# Conductivity and diffusivity from the hot spot of an electron-beam source

A stationary electron beam delivers an absorbed power of $P=$ 300 W to a titanium charge. The temperature rise at the beam centre is read at three times after switch-on. From these readings we infer two parameters of the charge: its thermal conductivity $k$ and its thermal diffusivity $D$. Their quotient $C=k/D$ is the heat capacity per volume.

## The data

The readings below are made up for this exercise and rounded as data are. The constants inferred from them belong to the model charge and are not compiled values for titanium.

| Time after switch-on (s) | Central rise (K) | Use |
|---|---|---|
| $t_1=$ 0.2 | $\theta_1=$ 176 | inversion |
| $t_c=$ 1.0 | $\theta_c=$ 329 | control |
| $t_2=$ 10 | $\theta_2=$ 536 | inversion |

Each rise has a standard deviation of 2 K, which includes rounding. The absorbed power has a standard deviation of 6 W. A beam profile gives the radius $a=$ 6.0 mm with a standard deviation of 0.05 mm, where $a$ is the radius at which the flux has fallen to $1/e$ of its central value. All these errors are independent, and the times are taken as free of error.

## Premises of the model

The charge fills the half-space $z>0$ and starts at a uniform temperature. Its $k$ and $D$ are constant, and it does not change phase. The beam is switched on at $t=0$ and then stays constant. Its power is absorbed at the surface with the flux

$$q(r)=\frac{P}{\pi a^2}\,e^{-r^2/a^2},$$

whose integral over the surface is $P$. No other heat crosses the surface.

## The central temperature rise

Heat $E$ released at a surface point spreads into the half-space. At an age $t'$ and a distance $\rho$ it contributes the rise

$$\frac{E}{C}\,\frac{2}{(\pi w^2)^{3/2}}\,e^{-\rho^2/w^2},\qquad w^2=4Dt'.$$

This expression satisfies the diffusion equation. The factor 2 makes its integral over the half-space equal to $E/C$, and by symmetry no heat flows through $z=0$.

We now spread the source over the beam profile. The convolution of two Gaussians adds their squared widths, so the heat absorbed during an interval $dt'$ contributes

$$d\theta=\frac{P\,dt'}{C}\,\frac{2}{\sqrt{\pi}\,w}\,e^{-z^2/w^2}\,\frac{e^{-r^2/(a^2+w^2)}}{\pi(a^2+w^2)}.$$

Every such contribution is largest at $r=z=0$. The beam centre on the surface is therefore the hottest point at every time $t>0$.

At this point both exponentials equal 1. With $dt'=w\,dw/(2D)$ and $k=CD$, the sum over all ages becomes

$$\theta(t)=\frac{P}{\pi^{3/2}k}\int_0^{\sqrt{4Dt}}\frac{dw}{a^2+w^2}
=\frac{P}{\pi^{3/2}ka}\arctan\frac{\sqrt{4Dt}}{a}.$$

For $t\to\infty$ the arctangent tends to $\pi/2$, and the rise tends to

$$\theta_\infty=\frac{P}{2\sqrt{\pi}\,ka}.$$

The steady problem confirms this limit. A steady point source of power $p$ on the surface gives the rise $p/(2\pi kr)$ at distance $r$. Summing over rings of power $2\pi r\,q\,dr$ gives $\int_0^\infty q\,dr/k$, which equals $\theta_\infty$.

## What the curve determines

Define an amplitude and a time constant,

$$A=\frac{P}{\pi^{3/2}ka},\qquad \tau=\frac{a^2}{4D}.$$

The law then reads

$$\theta=A\,\varphi,\qquad \varphi=\arctan\sqrt{t/\tau}.$$

The readings determine $A$ and $\tau$. The power and the beam radius are needed to turn these into material constants:

$$k=\frac{P}{\pi^{3/2}Aa},\qquad D=\frac{a^2}{4\tau},\qquad C=\frac{4P\tau}{\pi^{3/2}Aa^3}.$$

### Two readings give one solution

Set $x=\sqrt{t_1/\tau}$ and $\lambda=\sqrt{t_2/t_1}>1$. The amplitude cancels from the ratio of the readings:

$$\frac{\theta_2}{\theta_1}=\frac{\arctan(\lambda x)}{\arctan x}.$$

To see how many solutions this equation has, consider the logarithmic slope of the arctangent,

$$n=\frac{d\ln\varphi}{d\ln\sqrt{t/\tau}}=\frac{\sin 2\varphi}{2\varphi}.$$

The function $\sin y/y$ falls on $0<y<\pi$. Its derivative has the sign of $y\cos y-\sin y$, which is zero at $y=0$ and has the negative derivative $-y\sin y$. Hence $n$ falls as time grows, and $n_2<n_1$.

The logarithm of the ratio on the right has the derivative $n_2-n_1<0$ with respect to $\ln x$. The ratio thus falls steadily from $\lambda$ at small $x$ to 1 at large $x$. Any measured ratio between these limits gives exactly one $x$.

### The numbers

Here $\lambda=$ 7.07 and $\theta_2/\theta_1=$ 3.05, which lies between the limits. The numerical root is $x=$ 0.4387. It gives

- $\tau=t_1/x^2=$ 1.04 s,
- $A=\theta_1/\arctan x=$ 426 K.

With the power and the beam radius, the parameters are

- $k=$ 21.1 W/(m K),
- $D=$ 8.66 mm²/s,
- $C=$ 2.44 J/(cm³ K).

## How reading errors carry through

Let $\varepsilon_i=\delta\theta_i/\theta_i$ be the relative error of reading $i$. To first order, the law $\theta=A\varphi$ gives

$$\varepsilon_i=\frac{\delta A}{A}-\frac{n_i}{2}\,\frac{\delta\tau}{\tau},\qquad i=1,2.$$

The factor $1/2$ comes from the square root in $\sqrt{t/\tau}$. Solving the two equations yields

$$\frac{\delta\tau}{\tau}=\frac{2(\varepsilon_2-\varepsilon_1)}{n_1-n_2},\qquad
\frac{\delta A}{A}=\frac{n_1\varepsilon_2-n_2\varepsilon_1}{n_1-n_2}.$$

The difference of the slopes stands in both denominators. For the present times $n_1=$ 0.890 and $n_2=$ 0.232.

Let $u_1$ and $u_2$ be the relative standard deviations of the two readings. Since the reading errors are independent, their contributions add in quadrature:

$$u_\tau=\frac{2\sqrt{u_1^2+u_2^2}}{n_1-n_2},\qquad
u_A=\frac{\sqrt{n_1^2u_2^2+n_2^2u_1^2}}{n_1-n_2}.$$

The heat capacity contains $\tau/A$. Both factors depend on the same two readings, so their errors are correlated. We therefore subtract the relative errors before squaring:

$$\frac{\delta(\tau/A)}{\tau/A}=\frac{(2-n_1)\varepsilon_2-(2-n_2)\varepsilon_1}{n_1-n_2}.$$

This gives

$$u_{\tau/A}=\frac{\sqrt{(2-n_1)^2u_2^2+(2-n_2)^2u_1^2}}{n_1-n_2}.$$

A finite step tests the linear formula. Raising $\theta_1$ by one standard deviation and solving for the root again changes $\tau$ by −3.37 %. The linear formula gives −3.45 %.

## The complete error budget

Power and radius enter as powers of $P$ and $a$. With $u_P$ and $u_a$ for their relative standard deviations,

$$u_k^2=u_A^2+u_P^2+u_a^2,$$

$$u_D^2=u_\tau^2+(2u_a)^2,$$

$$u_C^2=u_{\tau/A}^2+u_P^2+(3u_a)^2.$$

The table lists each contribution as a relative standard deviation in percent.

| Parameter | Readings | Power | Beam radius | Total |
|---|---|---|---|---|
| $k$ | 0.64 | 2.0 | 0.83 | 2.3 |
| $D$ | 3.6 | 0 | 1.7 | 4.0 |
| $C$ | 3.1 | 2.0 | 2.5 | 4.5 |

The inferred parameters with their standard deviations are

- $k=$ 21.1 ± 0.5 W/(m K),
- $D=$ 8.66 ± 0.35 mm²/s,
- $C=$ 2.44 ± 0.11 J/(cm³ K).

The power contributes most to the error of $k$, while the temperature readings contribute most to that of $D$. A better power calibration therefore improves $k$ and leaves $D$ unchanged.

## The control reading

Two readings whose ratio lies between 1 and $\lambda$ fit the two parameters without a remainder, so the fit leaves no residual to check. The third reading supplies one. The fitted law predicts

$$\theta(t_c)=A\arctan\sqrt{t_c/\tau}=\text{330.3 K}.$$

Inserting $\delta A/A$ and $\delta\tau/\tau$ into the first-order law gives the relative error of this prediction:

$$\varepsilon_{\text{pred}}=\frac{(n_c-n_2)\,\varepsilon_1+(n_1-n_c)\,\varepsilon_2}{n_1-n_2}.$$

The two weights are positive and add up to 1, because $n_c$ lies between $n_2$ and $n_1$. The prediction has a standard deviation of 2.4 K. Together with the error of the control reading, the expected standard deviation of the difference is 3.1 K.

The measured value minus the prediction is −1.3 K. Its magnitude is below one standard deviation, so the control reading is consistent with the model. Errors of $P$ and $a$ do not enter this comparison, since $A$ and $\tau$ come from the readings alone.

## Choosing the times

**A late reading is not yet a steady reading.** At $t_2$ the rise has reached the fraction $2\varphi_2/\pi=$ 0.801 of its final value. The fit gives $\theta_\infty=\pi A/2=$ 669 K. Inserting $\theta_2$ for $\theta_\infty$ in the steady formula would multiply the inferred conductivity by $\pi/(2\varphi_2)=$ 1.25. This bias exceeds the total standard deviation of $k$.

**A short time span weakens the inversion.** Suppose that the readings at $t_1$ and $t_c$ were used without the one at $t_2$. The same error formula, evaluated with the fitted slopes, gives a relative standard deviation of 10 % for $\tau$, compared with 3.6 % for the chosen pair.

**Early readings determine a product.** For $t\ll\tau$ the arctangent equals its argument to leading order, and

$$\theta\simeq A\sqrt{\frac{t}{\tau}}=\frac{2P}{\pi^{3/2}a^2}\sqrt{\frac{t}{kC}}.$$

At this order, $k$ and $C$ occur as the product $kC$ and cannot be separated. The error formulas show the same. The relative error of $A/\sqrt{\tau}$ is

$$\frac{\delta A}{A}-\frac{\delta\tau}{2\tau}=\frac{(1-n_2)\,\varepsilon_1-(1-n_1)\,\varepsilon_2}{n_1-n_2}.$$

For small $\varphi$ the slope is $n\simeq1-2\varphi^2/3$, and $\varphi_2\simeq\lambda\varphi_1$. The two coefficients then tend to $\lambda^2/(\lambda^2-1)$ and $-1/(\lambda^2-1)$. They stay finite, while the coefficients in $\delta A/A$ and $\delta\tau/\tau$ grow without bound as $n_1-n_2\to0$. To separate conductivity from heat capacity, the readings must therefore include the bend of the curve, where $n$ departs from 1.

Time $t$ after switch-on is varied in the plot of the central rise, with $A=$ 426 K and $\tau=$ 1.04 s held at their fitted values. The fitted law follows the early square-root law at first, then bends away from it towards the steady limit $\theta_\infty$. The reading at $t_1$ lies close to the early law, while those at $t_c$ and $t_2$ lie clearly below it.

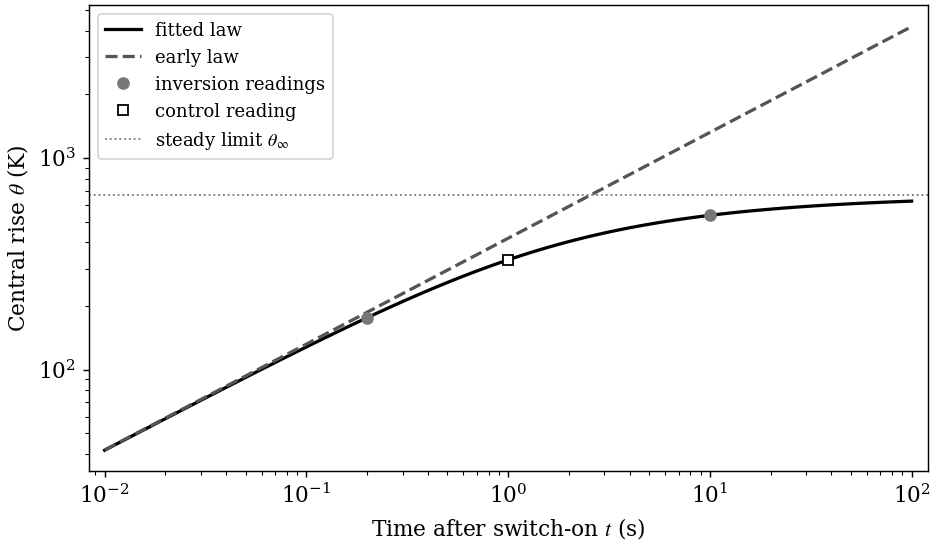

